# Reading interaction coefficients from oxygen contents of Cu–Ni melts

## The problem

Four copper-based melts are equilibrated with oxygen gas at 1550 K. Melts A, C and D share one oxygen pressure $p$, and melt B has a higher one. The readings below are made for this exercise and rounded as data are. The mole fractions $x_O$ and $x_N$ of oxygen and nickel count all atoms of the melt.

| Melt | $p$ (Pa) | $x_N$ | $x_O$ |
|---|---|---|---|
| A | 0.2 | 0 | 0.00472 |
| B | 2 | 0 | 0.0163 |
| C | 0.2 | 0.06 | 0.00735 |
| D | 0.2 | 0.03 | 0.00585 |

The uncertainties are also set for the exercise:

- Each $x_O$ has an independent relative standard uncertainty $s$ = 0.01, rounding included.
- The nickel contents share one scale error, of relative standard uncertainty $s_N$ = 0.01.
- The pressures share one scale error, of relative standard uncertainty $s_p$ = 0.02.
- The three kinds of error are independent of each other. Temperature is taken as free of error.

Find the oxygen solution constant and the effects of oxygen and nickel on dissolved oxygen from melts A, B and C. Then test the result on melt D.

## The model

Each melt is taken as a single liquid phase in equilibrium with ideal O₂ gas, at one temperature and total pressure. The reference state is oxygen at infinite dilution in copper. The activity coefficient relative to that state is taken in the first-order Wagner form, with constant coefficients:

$$\ln\frac{\gamma_O}{\gamma_O^0}=\varepsilon_{OO}x_O+\varepsilon_{ON}x_N .$$

The equilibrium ½O₂(gas) ⇌ O(melt) then gives

$$\ln x_O+\varepsilon_{OO}x_O+\varepsilon_{ON}x_N=\ln K+\tfrac12\ln\frac{p}{p^\circ},\qquad (1)$$

with $p^\circ$ = 100 kPa. At fixed $p$ the right side is constant, so the oxygen activity is constant too. Differentiating with $dx_O=x_O\,d\ln x_O$ gives

$$\left(\frac{d\ln x_O}{dx_N}\right)_{p}=-\frac{\varepsilon_{ON}}{1+\varepsilon_{OO}x_O},\qquad 1+\varepsilon_{OO}x_O\neq0 .\qquad (2)$$

The numerator is the direct effect of nickel. The denominator is the response of oxygen to its own change in concentration.

## Solving for the parameters

**Step 1: oxygen on oxygen.** Subtracting equation (1) for A from that for B removes $K$:

$$\varepsilon_{OO}=\frac{\tfrac12\ln(p_B/p_A)-\ln(x_B/x_A)}{x_B-x_A}.$$

Here $x_A$, $x_B$, $x_C$ and $x_D$ are the oxygen mole fractions. The result is $\varepsilon_{OO}$ = -7.6.

**Step 2: nickel on oxygen.** Melts A and C have equal pressure, hence

$$\varepsilon_{ON}=-\frac{\ln(x_C/x_A)+\varepsilon_{OO}(x_C-x_A)}{x_N}.$$

In this formula and below, $x_N$ is the nickel content of C. The result is $\varepsilon_{ON}$ = -7.05.

**Step 3: the constant.** Melt A gives

$$\ln K=\ln x_A-\tfrac12\ln\frac{p_A}{p^\circ}+\varepsilon_{OO}x_A,$$

so $\ln K$ = 1.169 and $K$ = 3.22.

Both coefficients are negative, and $1+\varepsilon_{OO}x_O$ is positive in all four melts. By equation (2), nickel therefore raises the dissolved oxygen at fixed oxygen pressure. At the composition of A the slope is 7.31.

Omitting the self-term in step 2 would give $\varepsilon_{ON}$ = -7.38. The extra oxygen in C would then be credited to nickel alone.

## Carrying the errors through

Let $u_k$ be the relative error of $x_O$ in melt $k$, and let

$$g_k=1+\varepsilon_{OO}x_k,\qquad \Delta=x_B-x_A,\qquad r=\frac{x_C-x_A}{\Delta}.$$

Differentiating step 1 gives

$$\delta\varepsilon_{OO}=\frac{g_Au_A-g_Bu_B}{\Delta}.$$

The shared pressure error cancels in $p_B/p_A$. For step 2, let $v$ be the relative error of the nickel scale. Inserting $\delta\varepsilon_{OO}$ gives

$$\delta\varepsilon_{ON}=\frac{-g_Cu_C+(1-r)g_Au_A+r\,g_Bu_B}{x_N}-\varepsilon_{ON}v .$$

For step 3, let $q$ be the relative error of the pressure scale:

$$\delta\ln K=\frac{x_Bg_Au_A-x_Ag_Bu_B}{\Delta}-\frac q2 .$$

Independent errors add in squares, so to first order in the errors

$$\sigma_{OO}=\frac{s}{\Delta}\sqrt{g_A^2+g_B^2},$$

$$\sigma_{ON}^2=\frac{s^2}{x_N^2}\left[g_C^2+(1-r)^2g_A^2+r^2g_B^2\right]+\varepsilon_{ON}^2s_N^2,$$

$$\sigma_{\ln K}^2=\frac{s^2}{\Delta^2}\left[x_B^2g_A^2+x_A^2g_B^2\right]+\frac{s_p^2}{4}.$$

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $\varepsilon_{OO}$ | -7.6 | 1.1 |
| $\varepsilon_{ON}$ | -7.05 | 0.22 |
| $\ln K$ | 1.169 | 0.017 |

In $\sigma_{ON}$ the oxygen analyses contribute 0.20 and the nickel scale 0.07, added in squares. The oxygen analyses are thus the larger source. The shift caused by omitting the self-term, -0.33, exceeds $\sigma_{ON}$ in magnitude.

## Testing the fit on melt D

Three equations fix three parameters, so A, B and C leave nothing to test. Melt D, with nickel content $x_M$, does. Solving equation (1) for D predicts $x_O$ = 0.00588, against the reading 0.00585. The mismatch in equation (1) is

$$\rho=\ln\frac{x_D}{x_A}+\varepsilon_{OO}(x_D-x_A)+\varepsilon_{ON}x_M .$$

The parameters share the errors of A, B and C, so their uncertainties may not be combined as if independent. With $f=x_M/x_N$ and $t=(x_D-x_A)/\Delta$, collecting the original errors gives

$$\delta\rho=g_Du_D-[1-t-f(1-r)]\,g_Au_A+(fr-t)\,g_Bu_B-f g_Cu_C .$$

The nickel scale error cancels because C and D share it. The mismatch is $\rho$ = -0.0054, with standard uncertainty 0.0118. It lies within one standard uncertainty, so D is consistent with the model.

Dissolved oxygen rises with nickel content, and the reading for D falls almost on the fitted curve. The curve is equation (1) with the parameters from A, B and C, at 1550 K and the fixed oxygen pressure 0.2 Pa. It passes through A and C by construction, so only D tests it here.

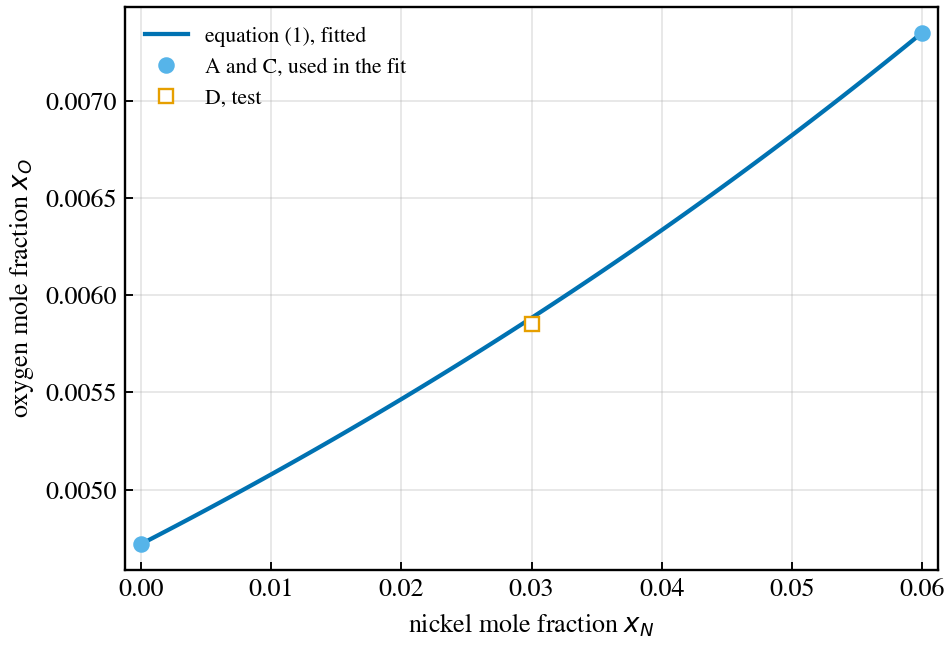

## The same result in weight percent

Let $[\%j]$ be the weight percentage of $j$, and write the equilibrium as $f_O[\%O]=K_\%\sqrt{p/p^\circ}$, where $f_O\to1$ at infinite dilution. If $\bar M$ is the mean atomic mass of the melt, then $[\%O]=10^2x_OM_O/\bar M$. Comparison with equation (1) gives

$$K_\%=10^2\frac{M_O}{M_{Cu}}K,\qquad \ln f_O=\ln\frac{\gamma_O}{\gamma_O^0}+\ln\frac{\bar M}{M_{Cu}} .$$

At infinite dilution $d[\%j]/dx_j=10^2M_j/M_{Cu}$. The coefficient $e_O^j=\partial\log_{10}f_O/\partial[\%j]$ is therefore

$$e_O^j=\frac{M_{Cu}}{10^2M_j\ln10}\left(\varepsilon_{Oj}+\frac{M_j-M_{Cu}}{M_{Cu}}\right).$$

To first order in the percentages,

$$\log_{10}[\%O]=\log_{10}K_\%+\tfrac12\log_{10}\frac p{p^\circ}-e_O^{O}[\%O]-e_O^{Ni}[\%Ni].$$

With atomic masses of 15.999 amu for O, 63.546 amu for Cu and 58.693 amu for Ni, the readings give:

- $K_\%$ = 81.1
- $e_O^{O}$ = −0.144
- $e_O^{Ni}$ = −0.0335, with standard uncertainty 0.0010

The mass term in $e_O^j$ carries no error from the readings, so $\sigma_{ON}$ is multiplied by the prefactor alone.